# Two shear waves that feed a longitudinal wave

**Conventions.** I use reference coordinates, displacement $u$, gradient $H_{ij}=\partial u_i/\partial x_j$ and Green strain $E=\tfrac12(H+H^T+H^TH)$. The solid is isotropic, lossless and homogeneous, with reference density $\rho$ and energy per reference volume

$$W=\tfrac{\lambda}{2}(\mathrm{tr}E)^2+\mu\,\mathrm{tr}E^2+\tfrac{A}{3}\mathrm{tr}E^3+B\,\mathrm{tr}E\,\mathrm{tr}E^2+\tfrac{C}{3}(\mathrm{tr}E)^3 .$$

The equation of motion is $\rho\ddot u_i=\partial_j(\partial W/\partial H_{ij})$. I write $M=\lambda+2\mu$ and $g=A/2+B$. The wave speeds are $c_L=\sqrt{M/\rho}$ and $c_T=\sqrt{\mu/\rho}$, with ratio $r=c_T/c_L$. I take $\mu>0$ and $\lambda+\mu>0$, so $0<r<1$.

The two primary waves are plane shear waves with real amplitudes $U_1,U_2$, phases $\theta_i=\mathbf k_i\cdot\mathbf x-\omega_it$ and frequency ratio $d=\omega_2/\omega_1$. The angle between $\mathbf k_1$ and $\mathbf k_2$ is $\varphi$. I work to second order in the amplitudes and leave the primary waves undepleted.

## Problem 1. When does a driven wave grow?

A force density $F\sin(Ks-\Omega t)$ acts along $s$ for $s>0$ and drives a longitudinal displacement $w(s,t)$. Find the steady response that vanishes at $s=0$ and whose free part travels toward $+s$. For which $K$ does it grow without bound?

**Solution.** The equation is

$$\rho\ddot w-M\,\partial_s^2w=F\sin(Ks-\Omega t).$$

Let $q=\Omega/c_L$ be the wavenumber of a free longitudinal wave. Inserting $b\sin(Ks-\Omega t)$ gives $b(MK^2-\rho\Omega^2)=F$, and $\rho\Omega^2=Mq^2$. A free wave cancels the displacement at $s=0$:

$$w=b\,[\sin(Ks-\Omega t)-\sin(qs-\Omega t)],\qquad b=\frac{F}{M(K^2-q^2)} .$$

The difference of sines has the envelope

$$2|b|\,\bigl|\sin\tfrac{(K-q)s}{2}\bigr| .$$

For positive $K\ne q$ the magnitude of the response therefore never exceeds $2|b|$ at any distance. As $K\to q$ the bracket tends to $(K-q)s\cos(qs-\Omega t)$ while $K^2-q^2$ tends to $2q(K-q)$, so

$$w=\frac{F\,s}{2Mq}\cos(qs-\Omega t).$$

Growth thus needs two things: the wavenumber match $K=\Omega/c_L$, and a force amplitude $F$ that is not zero.

## Problem 2. Why do parallel shear waves give nothing cumulative?

Let both shear waves travel toward $+x$. Show that no second-order wave grows with distance.

**Solution.** First I need the cubic part of the energy. With $\varepsilon=\tfrac12(H+H^T)$, expanding $E$ gives

$$W_3=\tfrac{\lambda}{2}\mathrm{tr}\,\varepsilon\,\mathrm{tr}(H^TH)+\mu\,\mathrm{tr}(\varepsilon H^TH)+\tfrac A3\mathrm{tr}\,\varepsilon^3+B\,\mathrm{tr}\,\varepsilon\,\mathrm{tr}\,\varepsilon^2+\tfrac C3(\mathrm{tr}\,\varepsilon)^3 .$$

All fields depend on $x$ alone. I call the longitudinal displacement $w$ and the transverse one $\mathbf v$, and a prime means $\partial_x$. The terms with $w'|\mathbf v'|^2$ have these coefficients:

- $\lambda/2$ from the first term,
- $\mu$ from the second,
- $A/4$ from the third, because $\mathrm{tr}\,\varepsilon^3=w'^3+\tfrac34w'|\mathbf v'|^2$,
- $B/2$ from the fourth, because $\mathrm{tr}\,\varepsilon^2=w'^2+\tfrac12|\mathbf v'|^2$.

Hence

$$W_3=\tfrac12(M+g)\,w'|\mathbf v'|^2+\text{const}\cdot w'^3 .$$

**Shear output.** The quadratic force on $\mathbf v$ is $\partial_x[(M+g)w'\mathbf v']$. It contains no product of two shear fields, so two primary shear waves produce no second-order shear wave.

**Longitudinal output.** The force on $w$ is $\partial_x[\tfrac12(M+g)|\mathbf v'|^2]$. Its oscillating parts have phases $2\theta_1$, $2\theta_2$, $\theta_1+\theta_2$ and $\theta_1-\theta_2$. Each primary wave obeys $k=\omega/c_T$, so each of these parts obeys $K=\Omega/c_T$. That differs from $q=\Omega/c_L$, and Problem 1 makes the response bounded. Constant parts of $|\mathbf v'|^2$ exert no force.

For a common polarisation direction the sum-frequency part has

$$F=\tfrac12(M+g)\,k_1k_2(k_1+k_2)\,U_1U_2 .$$

With $K=k_1+k_2$ and $q=rK$, its envelope cannot exceed

$$2|b|=\frac{|M+g|}{M(1-r^2)}\,\frac{k_1k_2}{k_1+k_2}\,U_1U_2 .$$

This argument uses a common direction of travel. Opposed beams remain open, and Problem 3 settles them.

## Problem 3. Which crossing angle matches the sum wave?

Let the shear beams cross at angle $\varphi$. Find the condition for the sum-frequency force to match a longitudinal wave, and the range of $d$ in which a real angle exists.

**Solution.** The force at $\Omega=\omega_1+\omega_2$ has the wavevector $\mathbf k_3=\mathbf k_1+\mathbf k_2$. Matching means $|\mathbf k_3|=\Omega/c_L$. I set $k_1=k$ and $k_2=dk$, square, and divide by $k^2$:

$$1+d^2+2\cos(\varphi)\,d=r^2(1+d)^2 .$$

Solving for the cosine,

$$\boxed{\cos\varphi=r^2+\tfrac12(r^2-1)\left(d+\frac1d\right)}$$

A real angle needs $-1\le\cos\varphi\le1$.

- The upper limit requires $r^2(1+d)^2\le(1+d)^2$. This holds strictly because $r<1$, so $\varphi=0$ never matches, in agreement with Problem 2.
- The lower limit requires $(1-d)^2\le r^2(1+d)^2$, or $|1-d|\le r(1+d)$.

The second condition gives the window

$$\boxed{\frac{1-r}{1+r}\le d\le\frac{1+r}{1-r}}$$

At both ends $\varphi=\pi$: the beams are opposed. Collinear shear waves can therefore match a longitudinal wave, provided they run against each other at one of these two ratios.

The longitudinal wave leaves along $\mathbf k_3$. Its angle $\alpha_1$ to the first beam follows from projecting $\mathbf k_1+\mathbf k_2$ on $\mathbf k_1$:

$$\cos\alpha_1=\frac{1+d\cos\varphi}{r(1+d)} .$$

## Problem 4. How strongly do the beams couple?

Matching alone moves no energy. Let both shear waves be polarised in the plane of $\mathbf k_1$ and $\mathbf k_2$. Find the force along $\mathbf k_3$.

**Solution.** Let $\mathbf n$ and $\mathbf p_i$ be the unit vectors along $\mathbf k_3$ and $\mathbf k_i$. The polarisation $\mathbf a_i$ is $\mathbf p_i$ turned by a right angle counterclockwise. Beam 1 lies at $\alpha_1$ counterclockwise from $\mathbf n$, and beam 2 at $\alpha_2$ clockwise, so $\varphi=\alpha_1+\alpha_2$.

Let $T$ be the part of $W_3(H_1+H_2+H_3)$ that is linear in each of

$$H_1=\mathbf a_1\mathbf p_1^T,\quad H_2=\mathbf a_2\mathbf p_2^T,\quad H_3=\mathbf n\mathbf n^T .$$

The actual gradients are $-U_ik_iH_i\sin\theta_i$. In their product, $\sin\theta_1\sin\theta_2$ contains $-\tfrac12\cos(\theta_1+\theta_2)$. The divergence of the resulting stress, projected on $\mathbf n$, is

$$F\sin(\theta_1+\theta_2),\qquad F=\tfrac12k_1k_2k_3\,T\,U_1U_2 .$$

Now I collect $T$ term by term. The traces of $H_1$ and $H_2$ vanish and $\mathrm{tr}H_3=1$, so $C$ drops out.

**The $\lambda$ term.** It gives $\lambda(\mathbf a_1\cdot\mathbf a_2)(\mathbf p_1\cdot\mathbf p_2)=\lambda\cos^2\varphi$.

**The $\mu$ term.** It gives $\mu$ times

$$\begin{aligned}&2(\mathbf a_1\cdot\mathbf a_2)(\mathbf p_1\cdot\mathbf n)(\mathbf p_2\cdot\mathbf n)\\&+(\mathbf a_2\cdot\mathbf n)[(\mathbf a_1\cdot\mathbf p_2)(\mathbf p_1\cdot\mathbf n)+(\mathbf p_1\cdot\mathbf p_2)(\mathbf a_1\cdot\mathbf n)]\\&+(\mathbf a_1\cdot\mathbf n)[(\mathbf a_2\cdot\mathbf p_1)(\mathbf p_2\cdot\mathbf n)+(\mathbf p_1\cdot\mathbf p_2)(\mathbf a_2\cdot\mathbf n)].\end{aligned}$$

The needed products are $\mathbf a_1\cdot\mathbf n=-\sin\alpha_1$, $\mathbf a_2\cdot\mathbf n=\sin\alpha_2$, $\mathbf a_1\cdot\mathbf p_2=-\sin\varphi$ and $\mathbf a_2\cdot\mathbf p_1=\sin\varphi$. The sum becomes

$$2\cos\varphi\cos(\alpha_1+\alpha_2)-\sin\varphi\sin(\alpha_1+\alpha_2)=2\cos^2\varphi-\sin^2\varphi .$$

**The $A$ and $B$ terms.** They give $2\,[A\,\mathbf n\cdot\varepsilon_1\varepsilon_2\mathbf n+B\,\mathrm{tr}(\varepsilon_1\varepsilon_2)]$. With the first axis along $\mathbf n$,

$$2\varepsilon_1=\begin{pmatrix}-\sin2\alpha_1&\cos2\alpha_1\\\cos2\alpha_1&\sin2\alpha_1\end{pmatrix},\quad 2\varepsilon_2=\begin{pmatrix}\sin2\alpha_2&\cos2\alpha_2\\\cos2\alpha_2&-\sin2\alpha_2\end{pmatrix}.$$

Both diagonal elements of $4\varepsilon_1\varepsilon_2$ equal $\cos2\varphi$. The two terms therefore add up to $(A/2+B)\cos2\varphi=g\cos2\varphi$.

Dividing by $M$, I define the dimensionless coupling

$$\boxed{\Gamma=\frac TM=\frac{\lambda\cos^2\varphi+\mu(2\cos^2\varphi-\sin^2\varphi)+g\cos2\varphi}{M}}$$

At $\varphi=0$ it becomes $(M+g)/M$, which is the coefficient of Problem 2.

## Problem 5. What is the growth law, and can it fail?

Combine the match with the coupling. Find the longitudinal amplitude after a distance $s$, and the angle at which growth stops although the wavenumbers match.

**Solution.** The force depends on position through $s=\mathbf n\cdot\mathbf x$ alone, so Problem 1 applies to its longitudinal part with $q=k_3$. Inserting $F$ gives

$$\boxed{U_3(s)=\tfrac14\,|\Gamma|\,k_1k_2\,U_1U_2\,s}$$

The force may also have a part perpendicular to $\mathbf n$. It drives a shear displacement, whose free wavenumber is $\Omega/c_T\ne k_3$. The argument of Problem 1 with $\mu$ in place of $M$ keeps that response bounded.

Growth stops where $\Gamma=0$. Writing everything in $\cos^2\varphi$,

$$[\lambda+\mu+2(\mu+g)]\cos^2\varphi_0=\mu+g .$$

If this has a solution with $\cos\varphi_0<0$ that lies on the matching curve, the boxed angle law of Problem 3 gives the frequency ratios

$$d_0=Q\pm\sqrt{Q^2-1},\qquad Q=\frac{r^2+|\cos\varphi_0|}{1-r^2} .$$

The two roots are reciprocal, since exchanging the beams replaces $d$ by $1/d$.

## Problem 6. Shear beams in a copper sputter target

I model a copper sputter target for chip wiring as an isotropic block. The assumed parameters are $\lambda$ = 105 GPa, $\mu$ = 48 GPa, $A$ = −400 GPa, $B$ = −170 GPa and $\rho$ = 8900 kg/m³. The first beam has a frequency of 5 MHz. Both beams have amplitude 10 nm and in-plane polarisation, and they overlap over 10 mm along $\mathbf n$.

(a) Find the window of $d$ and the matching geometry. (b) Find the output for $d=1$. (c) Find the ratio at which the output stops growing. (d) How far may the crossing angle open at $d=1$ before the output at the end of the overlap vanishes?

**Solution.** (a) The model has $c_T$ = 2320 m/s and $c_L$ = 4750 m/s, so $r$ = 0.489. The window runs from $d$ = 0.343 to $d$ = 2.91. The boxed formulas give:

| $d$ | $\varphi$ (degrees) | $\alpha_1$ (degrees) | $\Gamma$ |
|---|---|---|---|
| 1 | 121.5 | 60.7 | 0.935 |
| 1.5 | 125.9 | 84.3 | 0.764 |
| 2 | 135.5 | 106.9 | 0.361 |
| 2.5 | 149.9 | 132.8 | −0.225 |

(b) For $d=1$ both shear waves have $k$ = 13.5 mm⁻¹. The longitudinal wave has frequency 10 MHz and leaves along the bisector. Its amplitude at the end of the overlap is

$$U_3=\tfrac14|\Gamma|k^2U^2\ell,$$

with $\ell$ the overlap length, which gives 42.8 pm. This is less than a hundredth of each input amplitude, in keeping with undepleted primary waves.

For comparison, I let the same two beams run parallel. The bound of Problem 2 on their sum-frequency part is 0.747 pm, whatever the distance. The crossed beams exceed it by a factor of 57.

(c) In the table $\Gamma$ changes sign between the last two rows. The zero lies at $\varphi_0$ = 144.1 degrees, and the corresponding ratios are $d_0$ = 2.33 and $d_0$ = 0.430. Both lie inside the window. At these ratios the wavenumbers match, yet this pair of polarisations produces no growing longitudinal wave in the model.

The plot below shows $\Gamma$ across the window of $d$, with the crossing angle matched at each ratio and the elastic constants of the copper model held fixed. The coupling is largest at $d=1$ and passes through zero at $d$ = 0.430 and $d$ = 2.33. Towards both ends of the window it is negative, so the matched wave grows there again, with the opposite sign.

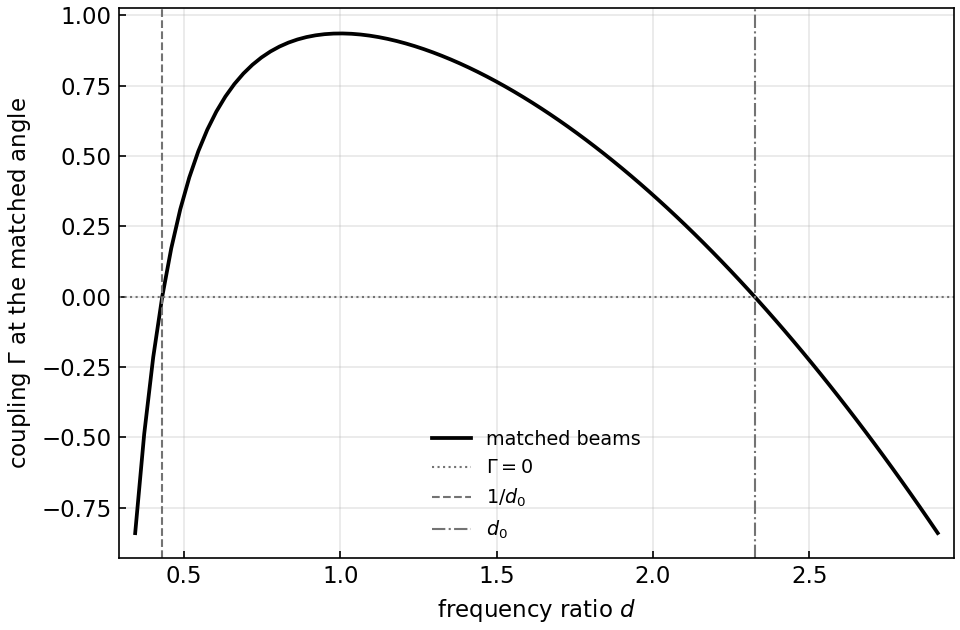

(d) At $d=1$ the force has $K=2k\cos(\varphi/2)$ and the free wave has $q=2kr$. The envelope of Problem 1 first vanishes at $s=\ell$ when $|K-q|\ell=2\pi$. On the side of larger angles this means

$$\cos\frac{\varphi}{2}=r-\frac{\pi}{k\ell} .$$

The angle is 124.5 degrees, which is 3.0 degrees beyond the matched one. The frequency ratio and $r$ fix the crossing angle. At $d=1$, $r$ and the product $k\ell$ fix its tolerance. The third-order constants enter through $\Gamma$.